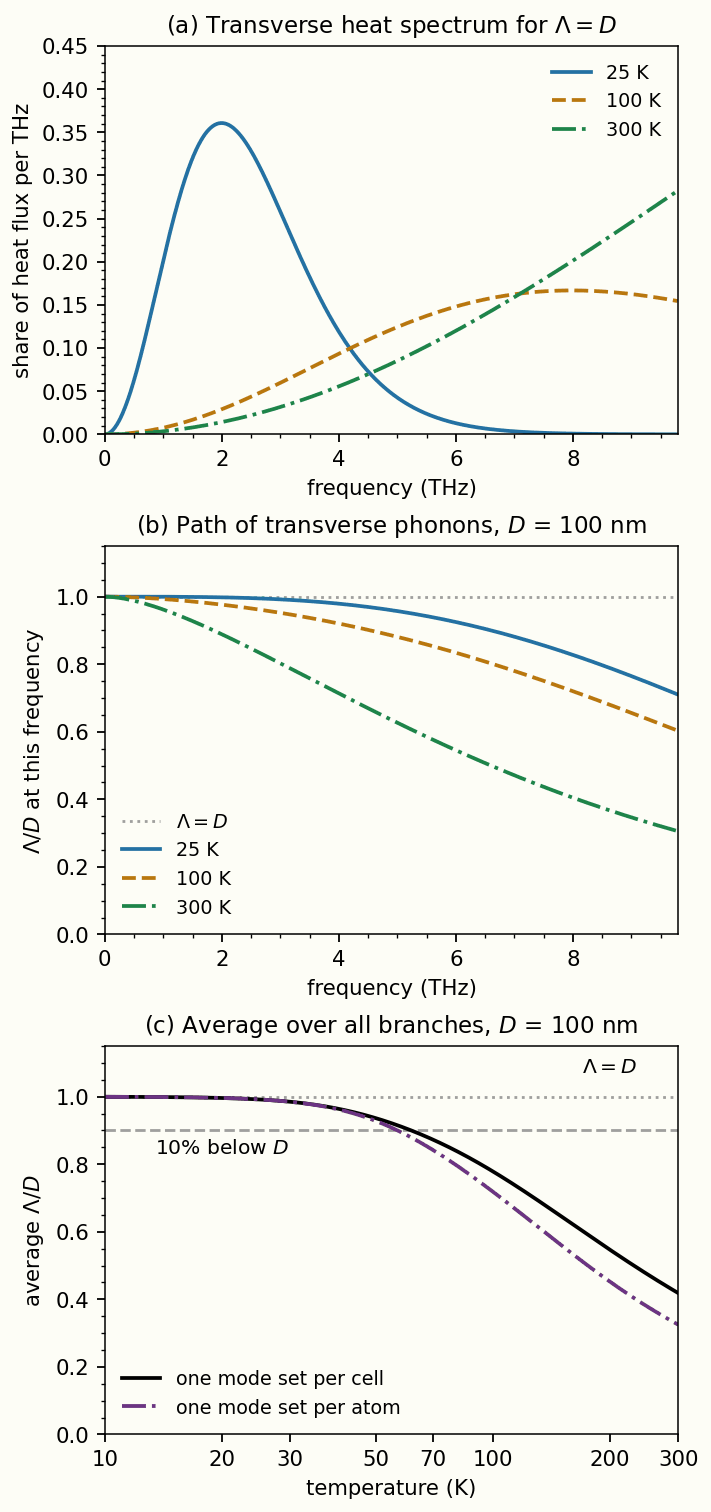

For a long circular wire with diffusely scattering walls and no scattering inside, the effective phonon mean free path $\Lambda$ equals the diameter $D$. The lattice thermal conductivity is then

$$\kappa=\frac{D}{3}\sum_j C_j v_j ,$$

where $C_j$ is the heat capacity per volume of branch $j$ and $v_j$ its speed. The figure tests this formula for a 100 nm silicon wire, modelled with isotropic linear branches and approximate rates for defect and phonon–phonon scattering. The average in (c) is weighted by $C_jv_j$, so it is the factor by which interior scattering multiplies the formula's $\kappa$.

**Range.** Both curves in (c) stay above the dashed line from 10 K, the lowest temperature drawn, to about 55 K. Over this range interior scattering costs less than 10%. The limit hardly depends on whether the spectrum is cut off at one set of acoustic modes per two-atom cell or per atom; the two counts separate clearly only beyond it. At the right-hand edge, the reciprocal of either ordinate gives the factor by which the formula overestimates $\kappa$ at room temperature. The gap between the curves there is a reminder that this factor depends on the phonon model.

**Origin of the limit.** The formula fails first because heat moves to higher frequencies, where interior scattering is stronger. The 25 K spectrum in (a) peaks near 2 THz, where the blue curve in (b) is still indistinguishable from the dotted line. Even the 100 K scattering rates would lower $\Lambda/D$ by only about 0.02 there, as the orange curve shows. But by 100 K the peak has moved to about 8 THz, where the orange curve is down to about 0.72. At that frequency and temperature, defect and phonon–phonon scattering have nearly equal rates. Further warming leaves the defect rate unchanged but raises the phonon–phonon rate, which accounts for the whole drop from orange to green, about 0.3 at 8 THz. By 300 K phonon–phonon scattering dominates there.

**Other diameters.** At a given frequency, $\Lambda/D$ depends on the interior rate $\Gamma$ only through $D\Gamma/v$. Halving the diameter therefore acts like halving every interior rate, and the 10% limit moves to a higher temperature. A thicker wire reaches it sooner.

**Accuracy.** The 10% criterion covers interior scattering alone. In silicon at 25 K, the crystal direction of the wire axis and partly specular reflection at grazing incidence can each change $\kappa$ by tens of percent. Within the stated range, these effects, rather than collisions inside the wire, can set the error of the formula.